# Reading a topological frequency converter backwards

## 1. Model and conventions

**System.** An NV centre is modelled as a two-level spin. A microwave drive with controlled in-phase amplitude, quadrature amplitude and detuning supplies the three components of an effective field. In the frame rotating with the carrier, within the rotating-wave approximation,

$$H=\frac{\hbar\Omega}{2}\,\mathbf d(\theta_1,\theta_2)\cdot\boldsymbol\sigma,\qquad \mathbf d=(\sin\theta_1,\ \sin\theta_2,\ m-\cos\theta_1-\cos\theta_2).$$

The two rotating drives are synthetic: the control waveform is computed from the phases $\theta_i=\omega_i t+\varphi_i$.

**Conventions.**

- $f_i=\omega_i/2\pi$, $F=\Omega/2\pi$, $\Omega>0$; $\partial_i=\partial/\partial\theta_i$.
- $\mathbf n=\mathbf d/|\mathbf d|$ and $\mathbf s=\langle\boldsymbol\sigma\rangle$. The spin follows one branch, $\mathbf s\approx s\,\mathbf n$ with $s=\pm1$; $s=-1$ is the lower level.
- $E_i$ is the energy held by tone $i$, counted with the rotating-frame $H$. The tone does work on the spin at the rate $\omega_i\langle\partial_iH\rangle$, so $\dot E_i=-\omega_i\langle\partial_iH\rangle$.
- Berry curvature: $A_i=i\langle u|\partial_iu\rangle$, $\mathcal F_{12}=\partial_1A_2-\partial_2A_1$. Chern number: $C=\frac{1}{2\pi}\int\mathcal F_{12}\,d\theta_1d\theta_2$ over the phase torus.

**Unknown:** the field scale $F$, the offset $m$, the branch $s$ and the integer $C$.

## 2. Data and task

All readings below were made up for this exercise and rounded as data are. The stated standard uncertainties include rounding; errors of different readings are independent.

**Set A: parked phases.** With $\theta_1,\theta_2$ held fixed, the precession frequency of the spin is read.

| $(\theta_1,\theta_2)$ | symbol | reading (MHz) |
|---|---|---|
| $(0,0)$ | $\nu_a$ | 54.1 |
| $(0,\pi)$ | $\nu_b$ | 13.9 |
| $(\pi,\pi)$ | $\nu_c$ | 26.2 |

Each has standard uncertainty $\sigma_\nu=$ 0.2 MHz.

**Set B: running phases.** The tones are set to $f_1=$ 0.25 MHz and $f_2=f_1(1+\sqrt5)/2=$ 0.405 MHz, taken as free of error. From the measured spin components one forms

$$X_1=-\omega_1\!\int_0^t(\cos\theta_1\,s_x+\sin\theta_1\,s_z)\,dt',\qquad X_2=-\omega_2\!\int_0^t(\cos\theta_2\,s_y+\sin\theta_2\,s_z)\,dt',$$

and averages over runs with uniformly distributed initial phases $\varphi_1,\varphi_2$.

| $t$ (µs) | $X_1$ | $X_2$ |
|---|---|---|
| 4 | 0.037 | -0.044 |
| 8 | 0.086 | -0.078 |
| 12 | 0.119 | -0.125 |
| 16 | 0.165 | -0.158 |
| 20 | 0.206 | -0.200 |

Each entry has standard uncertainty $\sigma_X=$ 0.005.

**Task.** Infer $F$, $m$, $C$ and $s$, with uncertainties for the continuous parameters, and show how errors reach the integer.

## 3. Forward model I: the pump

**Energy from spin components.** Since $\partial_1\mathbf d=(\cos\theta_1,0,\sin\theta_1)$ and $\partial_2\mathbf d=(0,\cos\theta_2,\sin\theta_2)$, the definitions give

$$\Delta E_i=\frac{\hbar\Omega}{2}X_i=\frac{hF}{2}X_i .$$

The readings are dimensionless, so an energy requires $F$.

**First-order response.** Put $\mathbf B=\Omega\mathbf d$. Heisenberg's equation gives $\dot{\mathbf s}=\mathbf B\times\mathbf s$. Write $\mathbf s=s\mathbf n+\delta\mathbf s$ with $\delta\mathbf s\perp\mathbf n$, and keep first order in the drive frequencies:

$$s\,\dot{\mathbf n}=|\mathbf B|\,\mathbf n\times\delta\mathbf s\quad\Rightarrow\quad \delta\mathbf s=-\frac{s}{|\mathbf B|}\,\mathbf n\times\dot{\mathbf n}.$$

Premise: each run starts on this solution, so no additional free precession is present.

Insert it, using $\partial_1\mathbf B=\mathbf n\,\partial_1|\mathbf B|+|\mathbf B|\,\partial_1\mathbf n$ and $\dot{\mathbf n}=\omega_1\partial_1\mathbf n+\omega_2\partial_2\mathbf n$:

$$\langle\partial_1H\rangle=\frac{s\hbar}{2}\,\partial_1|\mathbf B|+\frac{s\hbar\omega_2}{2}\,\mathbf n\cdot(\partial_1\mathbf n\times\partial_2\mathbf n).$$

For tone 2, exchange the indices; the triple product then changes sign.

**Torus mean.** A uniform distribution of initial phases stays uniform as both phases advance. At every $t$ the run average is therefore a torus mean. The first term is a derivative of a periodic function and averages to zero. The second gives the degree of the map $\mathbf n$,

$$W=\frac1{4\pi}\int\mathbf n\cdot(\partial_1\mathbf n\times\partial_2\mathbf n)\,d\theta_1d\theta_2 .$$

The mean of the triple product is $4\pi W/(2\pi)^2=W/\pi$. A spin aligned with $\mathbf n$ has $\mathcal F_{12}=-\frac12\mathbf n\cdot(\partial_1\mathbf n\times\partial_2\mathbf n)$, and the opposite spin has the opposite sign. Thus $C=-sW$, and

$$\boxed{\ \overline{\dot E_1}=-\overline{\dot E_2}=C\,\frac{\hbar\omega_1\omega_2}{2\pi}=C\,h f_1f_2\ }$$

**Single run.** Here $f_2/f_1$ is irrational. By Weyl's equidistribution theorem the long-time mean of a continuous function along one trajectory equals its torus mean. The power is continuous while the gap is open, so the boxed rate is also the long-time rate of one run. Phase averaging removes the oscillating term already at finite $t$.

**Prediction for Set B.**

$$X_1=pt,\qquad X_2=-pt,\qquad p=\frac{2Cf_1f_2}{F}.$$

## 4. Forward model II: degree and gap

**Degree.** With $c_i=\cos\theta_i$, direct multiplication gives

$$\mathbf n\cdot(\partial_1\mathbf n\times\partial_2\mathbf n)=\frac{m c_1c_2-c_1-c_2}{|\mathbf d|^3}.$$

The vector $\mathbf n$ points along $\pm\hat z$ where both sines vanish, that is, at four phase points. There $c_i=\pm1$, and the numerator equals $c_1c_2\,d_z$. The sign of each preimage is therefore $c_1c_2\,\mathrm{sgn}\,d_z$. Counting the preimages of both poles counts the degree twice:

$$W=\tfrac12\left[\mathrm{sgn}(m-2)-2\,\mathrm{sgn}(m)+\mathrm{sgn}(m+2)\right].$$

- $0<m<2$: $W=-1$.
- $-2<m<0$: $W=+1$.
- $|m|>2$: $W=0$.

**Gap.** The squared field length is

$$|\mathbf d|^2=2+m^2-2m(c_1+c_2)+2c_1c_2 .$$

It is linear in $c_1$ at fixed $c_2$, and vice versa. Its minimum over the square $-1\le c_i\le1$ is therefore reached at a corner. The corner lengths are $|m-2|$, $|m|$ (twice) and $|m+2|$. Set A thus samples all distinct candidates for the smallest splitting:

$$\nu_a=F|m-2|,\qquad \nu_b=F|m|,\qquad \nu_c=F|m+2|.$$

The gap closes at $m=0,\pm2$, and at no other $m$.

## 5. Inverting Set A

**Choose the sector first.** The absolute values hide signs, but two combinations sort the cases:

| | $\lvert\nu_a-\nu_c\rvert-2\nu_b$ | $\nu_a+\nu_c-2\nu_b$ |
|---|---|---|
| $\lvert m\rvert<2$ | $0$ | $2F(2-\lvert m\rvert)$ |
| $\lvert m\rvert>2$ | $-2F(\lvert m\rvert-2)$ | $0$ |

Away from $\nu_a=\nu_c$, each combination has variance $(1+1+4)\sigma_\nu^2$, hence standard uncertainty $\sqrt6\,\sigma_\nu=$ 0.490 MHz. The data give

- first combination: 0.10 MHz, less than one standard uncertainty from zero;
- second combination: 52.5 MHz, more than ten standard uncertainties from zero.

So $|m|<2$. Since $\nu_a>\nu_c$, also $|m-2|>|m+2|$, so $m<0$.

**Least squares.** Set $v=Fm$. In this sector the model is linear:

$$\nu_a=2F-v,\qquad \nu_b=-v,\qquad \nu_c=2F+v .$$

Equal weights give the normal equations $8F=2(\nu_a+\nu_c)$ and $3v=\nu_c-\nu_a-\nu_b$. Hence

$$\hat F=\frac{\nu_a+\nu_c}{4},\qquad \hat v=\frac{\nu_c-\nu_a-\nu_b}{3},\qquad \hat m=\frac{\hat v}{\hat F}.$$

**Errors.** The normal matrix is diagonal, with entries 8 and 3. Therefore

$$\sigma_F^2=\frac{\sigma_\nu^2}{8},\qquad \sigma_v^2=\frac{\sigma_\nu^2}{3},\qquad \mathrm{cov}(\hat F,\hat v)=0 .$$

To first order, $\delta m=(\delta v-m\,\delta F)/F$, so

$$\sigma_m=\frac{\sigma_\nu}{F}\sqrt{\frac13+\frac{m^2}{8}} .$$

**Values.**

- $\hat F=$ 20.07 MHz, $\sigma_F=$ 0.071 MHz.
- $\hat v=$ −13.93 MHz, $\sigma_v=$ 0.12 MHz.
- $\hat m=$ −0.694, $\sigma_m=$ 0.0062.

The estimate lies more than ten $\sigma_m$ from both boundaries of its sector, $m=0$ and $m=-2$. Section 4 then gives $W=+1$. Set A fixes the topology of the map, but says nothing about which branch the spin follows.

## 6. Inverting Set B

**Slope.** Both columns contain the same $p$ with opposite signs. Minimise

$$\sum_k\left[(X_{1k}-pt_k)^2+(X_{2k}+pt_k)^2\right].$$

The result is

$$\hat p=\frac{\sum_kt_k(X_{1k}-X_{2k})}{2\sum_kt_k^2},\qquad \sigma_p=\frac{\sigma_X}{\sqrt{2\sum_kt_k^2}} .$$

Numerically $\hat p=$ 0.0101 µs⁻¹ and $\sigma_p=$ 1.2 × 10⁻⁴ µs⁻¹.

**Conservation check.** The phase-averaged model requires $X_1+X_2=0$. The fitted slope of the sum is

$$r=\frac{\sum_kt_k(X_{1k}+X_{2k})}{\sum_kt_k^2}=$$

2.2 × 10⁻⁴ µs⁻¹, with standard uncertainty $2\sigma_p=$ 2.4 × 10⁻⁴ µs⁻¹. It agrees with zero within that uncertainty.

**Integer.** Before any rounding to an integer, the estimate is

$$\hat C=\frac{\hat F\hat p}{2f_1f_2}.$$

Sets A and B are independent, so relative variances add:

$$\left(\frac{\sigma_C}{\hat C}\right)^2=\left(\frac{\sigma_p}{\hat p}\right)^2+\left(\frac{\sigma_F}{\hat F}\right)^2 .$$

The two relative errors are 1.2 % and 0.35 %; the slope contributes the larger part. The result is

$$\hat C=$$

1.007 with $\sigma_C=$ 0.012.

The nearest integer is $C=1$, less than one $\sigma_C$ away. The alternatives $C=0$ and $C=2$ are each more than ten $\sigma_C$ away.

The line for $C=1$ passes close to the readings of both tones, while the lines for $C=0$ and $C=2$ move away from them as time goes on. Plotted are the phase-averaged $X_1$ and $-X_2$ of Set B against time, with the predictions $2Cf_1f_2t/\hat F$ for the three integers. The drive frequencies are held at $f_1=$ 0.25 MHz and $f_2=$ 0.405 MHz, and the field scale at the Set A value $\hat F=$ 20.07 MHz, so no slope is fitted to the readings shown.

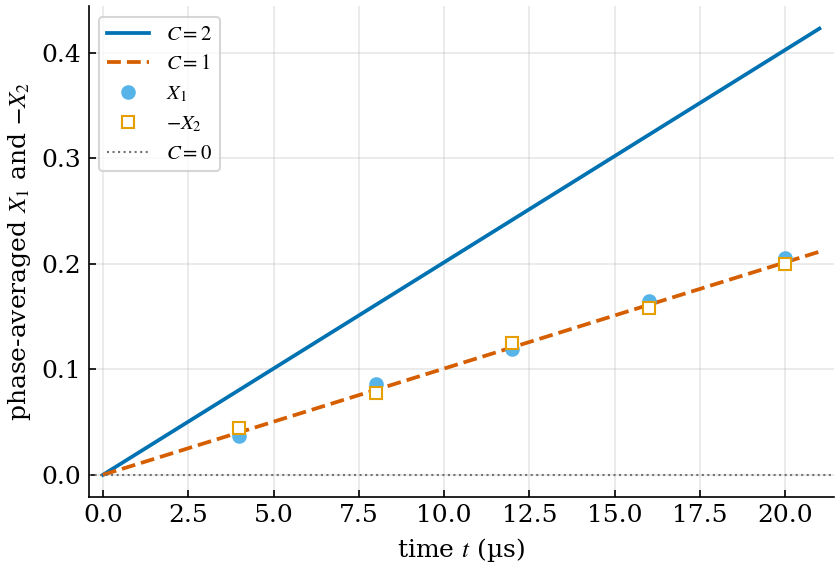

**Branch.** From $C=-sW$ and $W=+1$ follows $s=-1$: the spin follows the lower level. Neither data set alone gives this sign. Set A supplies $W$, and Set B supplies $C$.

**Energy flow.** Tone 1 gains energy and tone 2 loses it at the mean rate

$$hf_1f_2=$$

6.70 × 10⁻²³ W. Division by $hf_1$ gives the rate $f_2$: tone 1 gains the energy $hf_1$ once per period of tone 2, on average.

## 7. Checking the adiabatic premise with the inferred parameters

The transverse response has length $|\dot{\mathbf n}|/(\Omega|\mathbf d|)$. Removing the component of $\dot{\mathbf d}$ along $\mathbf n$ cannot lengthen it, so $|\dot{\mathbf n}|\le|\dot{\mathbf d}|/|\mathbf d|$. Both $\partial_i\mathbf d$ are unit vectors, hence $|\dot{\mathbf d}|\le\omega_1+\omega_2$. Therefore

$$|\delta\mathbf s|\le\eta=\frac{\omega_1+\omega_2}{\Omega|\mathbf d|_{\min}^2}=\frac{(f_1+f_2)F}{\nu_{\min}^2}.$$

At the inferred $\hat m$, where $|\hat m|<1$, the smallest corner length is $|\hat m|$, so $\nu_{\min}=|\hat v|$ and $\eta=$ 0.068. The first-order transverse component is below one tenth of the spin length everywhere on the torus.

**Error of the check.** With $\eta\propto F/v^2$ and uncorrelated $\hat F,\hat v$,

$$\left(\frac{\sigma_\eta}{\eta}\right)^2=\left(\frac{\sigma_F}{F}\right)^2+4\left(\frac{\sigma_v}{v}\right)^2,$$

which gives $\sigma_\eta=$ 0.0011.

## 8. What the integer adds

**A second field calibration.** Once $C=1$ is accepted, it carries no continuous error. Set B then measures $F$ independently of Set A:

$$F_B=\frac{2f_1f_2}{\hat p},\qquad \frac{\sigma_{F_B}}{F_B}=\frac{\sigma_p}{\hat p}.$$

This yields $F_B=$ 19.94 MHz with standard uncertainty 0.23 MHz. Its difference from $\hat F$ is smaller than the combined standard uncertainty.

The inverse-variance mean is

$$\bar F=\frac{\hat F/\sigma_F^2+F_B/\sigma_{F_B}^2}{1/\sigma_F^2+1/\sigma_{F_B}^2},\qquad \sigma_{\bar F}=\left(\frac1{\sigma_F^2}+\frac1{\sigma_{F_B}^2}\right)^{-1/2}.$$

Because $\hat v$ is uncorrelated with both estimates of $F$, the updated offset is

$$\bar m=\frac{\hat v}{\bar F},\qquad \sigma_{\bar m}=\frac{\sqrt{\sigma_v^2+\bar m^2\sigma_{\bar F}^2}}{\bar F}.$$

**Imperfect preparation.** Now drop the single-branch premise. Let weights $P_+$ and $P_-=1-P_+$ follow the upper and lower branches without coherence between them. Also let every spin component be read with a common scale factor $\kappa$. The slope becomes

$$p=-\frac{2\kappa W(P_+-P_-)f_1f_2}{F}.$$

The slope fixes one product, so it cannot separate a wrong $\kappa$ from a mixed branch. For $\kappa=1$ and $W=1$,

$$P_+=\frac{1-\hat C}{2},\qquad \sigma_{P_+}=\frac{\sigma_C}{2}.$$

The estimate is −0.0034 with standard uncertainty 0.0062, compatible with $P_+=0$. The slightly negative central value is an error of estimation, since a weight cannot be negative. The calibration $F_B$ relies on $\kappa=1$ and on a single branch.

## 9. Answer

| parameter | inferred value | standard uncertainty |
|---|---|---|
| $F$ (MHz), both sets | 20.06 | 0.068 |
| $m$, both sets | −0.694 | 0.0062 |
| $W$ | $+1$ | integer |
| $C$ | $+1$ | integer |
| $s$ | $-1$ (lower level) | sign |

Errors of the readings leave the inferred $W$ unchanged until $\hat m$ crosses a gap closing, and leave the assigned $C$ unchanged until $\hat C$ crosses a half-integer.